**Solid curves, right of the dotted vertical.** These are plasmon energies of a uniform electron gas in mean-field theory, the kind of dispersion that electron energy loss measures. Only the start of each curve sets its dashed line.

**Dashed lines, left of the vertical.** No plasmon lives at negative $q^2$; this is extrapolation. Follow the lightest line down to its diamond and multiply the reading by $-9/5$: $k_{TF}^2\approx180$ nm$^{-2}$. A static, long-wave ripple of potential imposed on the potassium-density gas is therefore weakened by $1+k_{TF}^2/q^2$, about 180-fold at $q=1$ nm$^{-1}$. A fast oscillation has yielded a static response.

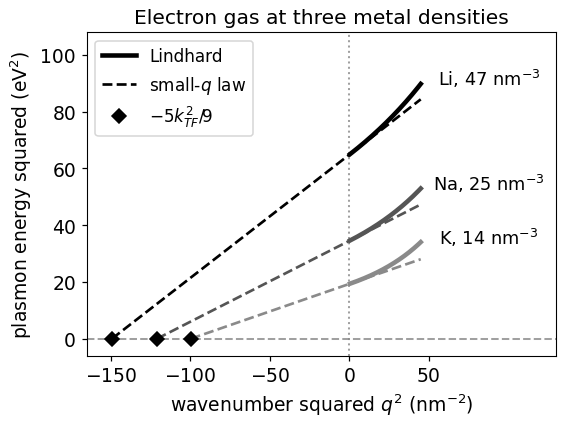

**The diamonds.** Why $5/9$? Static squeezing leaves the Fermi sphere round, with stiffness $v_F^2/3$ ($v_F$: Fermi velocity). A plasmon is too fast for that: the sphere distorts along the wave, and the stiffness becomes $3v_F^2/5$, which is $9/5$ as large.

**Right-hand end of the lightest solid curve.** Draw a chord from here to the curve's start and extend it left. It reaches zero near $-60$ nm$^{-2}$, well short of the diamond. The slope must come from small $q$.

**Labels at the right.** These are densities, not full metals. Exchange, correlation and ion cores, all left out here, would change the conversion.